# Ground-state spin and non-bonding exchange in alternant fragments

## Model and result

A fragment of $N$ sites is *alternant* when its sites split into two classes, A and B, and every bond joins an A site to a B site. A piece of a honeycomb sheet, such as a model two-dimensional channel with edges and vacancies, is alternant because the two sublattices supply the classes. We take a connected fragment with $N_A\ge N_B\ge 1$ and give it $N$ electrons.

Each site carries one $\pi$ orbital, and these orbitals are real, orthonormal and of equal energy. *Zero differential overlap* sets the product of two different site orbitals to zero in every repulsion integral. What remains is a symmetric matrix $\gamma_{\mu\nu}$, the repulsion between electrons on sites $\mu$ and $\nu$, with a common on-site value $\gamma_{\mu\mu}=U$. With one positive core charge per site, the Pariser-Parr-Pople Hamiltonian is, up to a constant, $H=H_t+V$:

$$H_t=-t\sum_{\langle\mu\nu\rangle,\sigma}\left(c^\dagger_{\mu\sigma}c_{\nu\sigma}+c^\dagger_{\nu\sigma}c_{\mu\sigma}\right),\qquad V=\frac12\sum_{\mu,\nu}\gamma_{\mu\nu}(n_\mu-1)(n_\nu-1).\tag{1}$$

Here $t>0$ is the hopping energy, $\langle\mu\nu\rangle$ counts each bond once, $c^\dagger_{\mu\sigma}$ creates an electron of spin $\sigma$, and $n_\mu$ counts the electrons on site $\mu$. Spins are in units of $\hbar$. We take $\gamma$ to be positive definite: every non-zero pattern of site charges costs energy. The *on-site model* is the case $\gamma_{\mu\nu}=0$ for $\mu\ne\nu$.

The Ovchinnikov rule gives the total spin of the ground state as

$$S=\tfrac12\,\lvert N_A-N_B\rvert.\tag{2}$$

Route 1 reaches this spin by treating $V$ as the perturbation, and also gives the singlet-triplet gap of a diradical as an exchange integral. Route 2 reaches it by treating $H_t$ as the perturbation.

The worked example is the eight-site honeycomb fragment that forms the $\pi$ skeleton of m-xylylene. Number the ring sites 1 to 6, and attach the methylene sites 7 and 8 to sites 1 and 3. Then A contains 2, 4, 6, 7, 8 and B contains 1, 3, 5, so rule (2) calls for a triplet, $S=1$.

## Route 1: exchange among non-bonding orbitals

### Counting the orbitals

Let $C$ be the $N_B\times N_A$ matrix with entry 1 for a bonded pair and 0 otherwise, and suppose that it has full rank $N_B$. Each eigenvalue $\lambda$ of $CC^{\mathsf T}$ is then positive and gives a bonding and an antibonding orbital, at energies $\mp t\sqrt\lambda$. The remaining $m=N_A-N_B$ orbitals have zero energy. These *non-bonding orbitals* lie on A and solve $Cx=0$: their amplitudes sum to zero around every B site.

The ground states of $H_t$ have the bonding orbitals full and the antibonding orbitals empty. The other $m$ electrons occupy the $m$ non-bonding orbitals in any arrangement. First-order degenerate perturbation theory requires us to diagonalise $V$ within this set of states.

### Removing the filled orbitals

Let $P$, $Q$ and $R$ be the one-electron projectors on the bonding, non-bonding and antibonding orbitals, so that $P+Q+R=1$. Reversing the sign of all B amplitudes turns a bonding orbital into its antibonding partner. Hence $R_{\mu\nu}=P_{\mu\nu}$ when $\mu$ and $\nu$ belong to the same class, and in particular $2P_{\mu\mu}=1-Q_{\mu\mu}$.

Write $f_{\mu\sigma}$ for the non-bonding part of $c_{\mu\sigma}$. The part of $n_\mu-1$ that stays within the degenerate set is

$$\rho_\mu=2P_{\mu\mu}-1+\sum_\sigma f^\dagger_{\mu\sigma}f_{\mu\sigma}=\sum_\sigma f^\dagger_{\mu\sigma}f_{\mu\sigma}-Q_{\mu\mu}.$$

In the product $(n_\mu-1)(n_\nu-1)$, one factor can also make an excitation that the other undoes. For each spin there are three such terms:

- bonding to antibonding and back gives the constant $P_{\mu\nu}R_{\mu\nu}$;
- bonding to non-bonding and back gives $P_{\mu\nu}f_{\mu\sigma}f^\dagger_{\nu\sigma}=P_{\mu\nu}(Q_{\mu\nu}-f^\dagger_{\nu\sigma}f_{\mu\sigma})$;
- non-bonding to antibonding and back gives $R_{\mu\nu}f^\dagger_{\mu\sigma}f_{\nu\sigma}$.

Because $\gamma$ is symmetric, their contribution to $V$ is a constant plus

$$\frac12\sum_{\mu,\nu,\sigma}\gamma_{\mu\nu}\,(R_{\mu\nu}-P_{\mu\nu})\,f^\dagger_{\mu\sigma}f_{\nu\sigma}.\tag{3}$$

The operators $f$ vanish on B, and $R_{\mu\nu}=P_{\mu\nu}$ within A, so expression (3) is zero. Dropping the constant leaves

$$V_1=\frac12\sum_{\mu,\nu}\gamma_{\mu\nu}\,\rho_\mu\rho_\nu.\tag{4}$$

The $\rho_\mu$ are Hermitian and $\gamma$ is positive definite, so $V_1$ has no negative eigenvalue. Now put one spin-up electron in every non-bonding orbital. In this state $\sum_\sigma f^\dagger_{\mu\sigma}f_{\mu\sigma}$ has the sharp value $Q_{\mu\mu}$, so every $\rho_\mu$ annihilates it and its energy is zero. The multiplet with $S=m/2$ is therefore a ground state at first order, in agreement with (2).

### The diradical gap

For $m=2$ we can find all the other levels. Take real orthonormal non-bonding orbitals $a$ and $b$, with site amplitudes $a_\mu$ and $b_\mu$. Their occupations obey $n_a+n_b=2$, which gives

$$\rho_\mu=q_\mu X+d_\mu Z,\qquad q_\mu=a_\mu b_\mu,\qquad d_\mu=\tfrac12\left(a_\mu^2-b_\mu^2\right).$$

Here $Z=n_a-n_b$, and $X$ moves one electron from $a$ to $b$ or from $b$ to $a$, keeping its spin. Define $\kappa=q^{\mathsf T}\gamma q$, $D=d^{\mathsf T}\gamma d$ and $L=q^{\mathsf T}\gamma d$. Equation (4) becomes

$$V_1=\tfrac12\left[\kappa X^2+DZ^2+L(XZ+ZX)\right].$$

The triplet has the spatial function $(ab-ba)/\sqrt2$, which both $X$ and $Z$ annihilate. The three singlets have the spatial functions $\psi_0=(ab+ba)/\sqrt2$ and $\psi_\pm=(aa\pm bb)/\sqrt2$. On these,

$$X\psi_0=2\psi_+,\quad X\psi_+=2\psi_0,\quad X\psi_-=0,\quad Z\psi_0=0,\quad Z\psi_\pm=2\psi_\mp.$$

In the order $\psi_0,\psi_-,\psi_+$, the singlet energies measured from the triplet are the eigenvalues of

$$2\begin{pmatrix}\kappa&L&0\\L&D&0\\0&0&\kappa+D\end{pmatrix}.\tag{5}$$

We are still free to rotate $a$ and $b$ into each other. A rotation by $\theta$ changes $q$ into $q\cos2\theta-d\sin2\theta$ and $d$ into $d\cos2\theta+q\sin2\theta$. The angle that minimises $\kappa$ therefore diagonalises (5), with $L=0$ and $\kappa\le D$. **For this choice of orbitals**, the gap from the triplet to the lowest singlet is

$$E_S-E_T=2\kappa=2\sum_{\mu,\nu}a_\mu b_\mu\,\gamma_{\mu\nu}\,a_\nu b_\nu.\tag{6}$$

Since $\gamma$ is positive definite, $\kappa$ vanishes precisely when $a_\mu b_\mu=0$ on every site. Such orbitals are called *disjoint*. If no rotation makes the orbitals disjoint, the triplet lies strictly below all three singlets.

### Application to m-xylylene

The zero-sum conditions at sites 1, 3 and 5 are

$$x_2+x_6+x_7=0,\qquad x_2+x_4+x_8=0,\qquad x_4+x_6=0.$$

The eigenvalues of $CC^{\mathsf T}$ are 2 and $3\pm\sqrt3$, so $C$ has full rank. Listing amplitudes in the site order 2, 4, 6, 7, 8, two orthonormal solutions are

$$u=\tfrac12(0,1,-1,1,-1),\qquad v=\tfrac1{\sqrt3}(1,0,0,-1,-1).$$

They are odd and even, respectively, under the mirror through sites 2 and 5. Choosing $a=(v+u)/\sqrt2$ and $b=(v-u)/\sqrt2$ gives

$$q=\tfrac1{24}(4,-3,-3,1,1),\qquad d=\tfrac1{2\sqrt3}(0,0,0,-1,1).$$

These vectors are linearly independent, so no rotation makes $q$ vanish. The first-order ground state is thus a triplet for every positive-definite $\gamma$.

To evaluate the gap, take a regular hexagon with radial methylene bonds, all bonds of length $\ell$, and let the repulsion be a function $\gamma(r)$ of distance. Then $L=0$, because $q$ is even and $d$ is odd under the mirror. Pair 7-8 is $2\sqrt3\,\ell$ apart, pairs 4-7 and 6-8 are $3\ell$ apart, and the other seven A pairs are $\sqrt3\,\ell$ apart. Summing over the pairs gives

$$2\kappa=\frac{18U-13\gamma(\sqrt3\,\ell)-6\gamma(3\ell)+\gamma(2\sqrt3\,\ell)}{144},\qquad 2D=\frac{U-\gamma(2\sqrt3\,\ell)}{3}.\tag{7}$$

In the on-site model these reduce to $2\kappa=U/8$ and $2D=U/3$. For a repulsion of long range we adopt the Ohno form, with $e$ the elementary charge and $\varepsilon_0$ the vacuum permittivity:

$$\gamma(r)=\frac{e^2}{4\pi\varepsilon_0\sqrt{r^2+r_0^2}},\qquad r_0=\frac{e^2}{4\pi\varepsilon_0U}.$$

With the assumed model parameters $U$ = 10 eV and $\ell$ = 0.14 nm, this matrix is positive definite. The model's first-order singlet energies above the triplet, which do not contain $t$, are:

| Singlet | Energy | On-site model (eV) | Ohno form (eV) |
|---|---|---|---|
| $\psi_0$ | $2\kappa$ | 1.25 | 0.674 |
| $\psi_-$ | $2D$ | 3.33 | 2.38 |
| $\psi_+$ | $2(\kappa+D)$ | 4.58 | 3.06 |

In both columns $\kappa<D$, so $a$ and $b$ are the orbitals that (6) requires. Inserting the symmetry orbitals $u$ and $v$ into (6) would give $2D$, the energy of the second singlet.

## Route 2: Marshall signs in the Heisenberg limit

### From charges to spins

Now start from $t=0$. Positive definiteness makes the ground states of $V$ those with one electron on every site. They have $V=0$, and their $2^N$ spin arrangements are degenerate.

One hop across a bond leaves one site empty and its neighbour doubly occupied, at a cost $\Delta_{\mu\nu}=U-\gamma_{\mu\nu}>0$. There is no first-order shift, and at second order the next hop must restore neutrality across the same bond.

If the two spins on the bond form a triplet, the Pauli principle forbids the hop. If they form a singlet, it couples to the symmetric combination of the two charged states with a matrix element of magnitude $2t$, and its energy falls by $4t^2/\Delta_{\mu\nu}$. The singlet projector is $\tfrac14-\mathbf S_\mu\cdot\mathbf S_\nu$, so the second-order Hamiltonian is

$$H_2=\sum_{\langle\mu\nu\rangle}J_{\mu\nu}\left(\mathbf S_\mu\cdot\mathbf S_\nu-\tfrac14\right),\qquad J_{\mu\nu}=\frac{4t^2}{U-\gamma_{\mu\nu}}>0.\tag{8}$$

### The signs of the ground state

Work in the sector with total $S^z=0$ for even $N$, or $S^z=\tfrac12$ for odd $N$. Every multiplet has one member there. Use as basis the configurations of up and down spins.

The off-diagonal elements of (8) equal $+J_{\mu\nu}/2$ and exchange opposite spins across a bond. Each such exchange changes the number $k$ of down spins on B by one. Multiplying every basis state by the Marshall sign $(-1)^k$ therefore turns all these elements into $-J_{\mu\nu}/2$.

Because the fragment is connected, a sequence of exchanges links any two configurations in the sector. The Perron-Frobenius theorem applies to a real symmetric matrix with non-positive off-diagonal elements that link all basis states in this way. It states that the lowest eigenvalue is non-degenerate and that its eigenvector can be chosen with all components positive. Since $H_2$ commutes with $\mathbf S^2$, this ground state has a definite total spin.

### Identifying the spin

Introduce a reference system in which every A spin couples to every B spin with one strength $J>0$:

$$H_{\rm ref}=J\,\mathbf S_A\cdot\mathbf S_B,$$

where $\mathbf S_A$ and $\mathbf S_B$ are the total spins of the two classes. The same sign argument applies, so its ground state is also positive in the Marshall basis. Two vectors with positive components have a non-zero overlap, whereas states of different total spin are orthogonal. The ground states of $H_2$ and $H_{\rm ref}$ therefore have the same $S$.

Squaring $\mathbf S=\mathbf S_A+\mathbf S_B$ gives the reference energies,

$$E_{\rm ref}=\frac J2\left[S(S+1)-S_A(S_A+1)-S_B(S_B+1)\right].\tag{9}$$

At fixed $S_A$ and $S_B$, the minimum lies at $S=\lvert S_A-S_B\rvert$. Its value is $-JS_<(S_>+1)$, where $S_<$ and $S_>$ are the smaller and the larger of the two spins. This is lowest when both take their greatest values, $S_A=N_A/2$ and $S_B=N_B/2$. The ground state of $H_2$ is thus a single multiplet with $S=\lvert N_A-N_B\rvert/2$, which is rule (2).

For m-xylylene, $S_A=\tfrac52$ and $S_B=\tfrac32$ in the reference state, so $S=1$. With equal bond lengths all eight bonds share one coupling, $J=4t^2/[U-\gamma(\ell)]$. Numerical diagonalisation of (8) then gives a triplet ground state at −5.321 $J$, with the lowest singlet 0.359 $J$ above it.

## What each route assumes

Both routes use Hamiltonian (1), an alternant bond pattern, equal site energies, one electron per site on average and a positive-definite $\gamma$. Their further premises differ.

| | Route 1 | Route 2 |
|---|---|---|
| Limit | Repulsions small against the smallest non-zero orbital energy, which is 1.13 $t$ in m-xylylene | $t$ small against the lowest charging energy |
| Order | First in $V$ | Second in $t$ |
| Bond pattern | $C$ has full rank | The fragment is connected |
| Use of alternancy | Cancels expression (3) | Fixes the Marshall signs |
| Spin obtained | Rule (2) gives a ground multiplet, the sole one for a non-disjoint diradical | Rule (2) gives the sole ground multiplet |
| Scale of the gap | $2\kappa$, independent of $t$ | $J$, proportional to $t^2$ |

Lieb's theorem joins the two limits under a further premise. For the on-site model with $U>0$, on a connected alternant fragment with even $N$ and $N$ electrons, it states that the ground state is a single multiplet with the spin (2) at every $U/t$. The on-site model of m-xylylene is therefore a triplet at all these coupling strengths.

The singlet-triplet gap of this model, in units of $t$, is plotted against $U/t$ in its two limiting forms: $2\kappa=U/8$ from Route 1, and 0.359 $J$ with $J=4t^2/U$ from Route 2. At fixed $t$ the gap grows in proportion to $U$ at weak coupling and falls as $1/U$ at strong coupling. The two lines, extended beyond their limits, cross at $U/t$ = 3.4, where neither expansion can be trusted for the size of the gap but Lieb's theorem still fixes its sign.

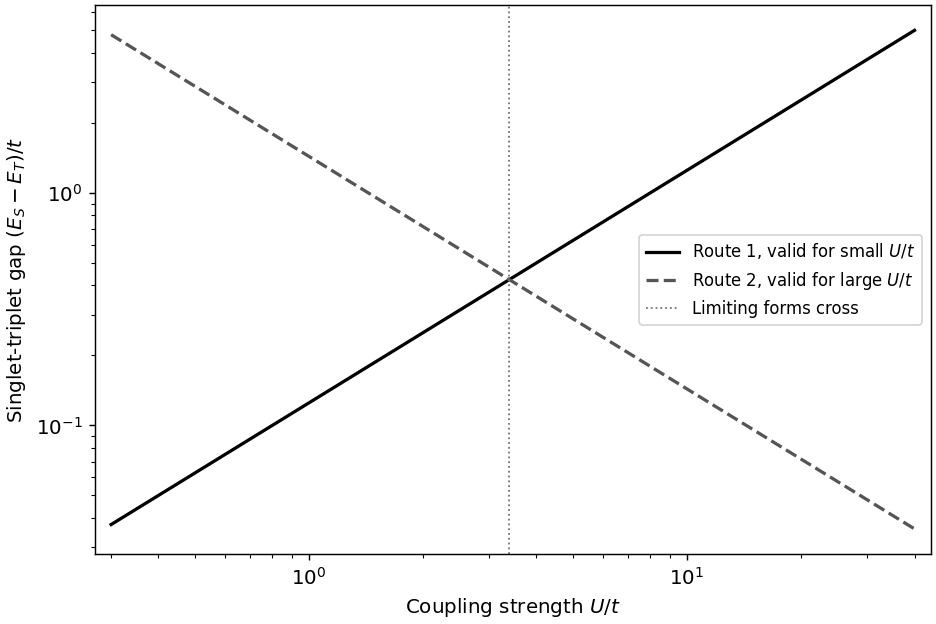

A four-site ring shows the role of the rank premise. It has $N_A=N_B=2$, but $C$ has rank 1, which leaves one non-bonding orbital on each class. These two orbitals are disjoint. In the on-site model expression (3) still vanishes, since $R_{\mu\mu}=P_{\mu\mu}$, so (6) holds and gives a zero first-order gap. Route 2 needs no rank premise and decides the spin in its own limit. With equal couplings on its four bonds, as in the on-site model, the ring couples every A site to every B site with one strength $J$, so (9) applies directly and puts the singlet $J$ below the triplet.

Route 2 likewise covers a model honeycomb channel with vacancies. Start from a patch with $N_A=N_B$, and remove $w_A$ sites of class A and $w_B$ sites of class B, each with its electron, leaving the patch connected. Rule (2) gives $S=\lvert w_A-w_B\rvert/2$. Two vacancies on the same sublattice produce a triplet, and one vacancy on each sublattice produces a singlet.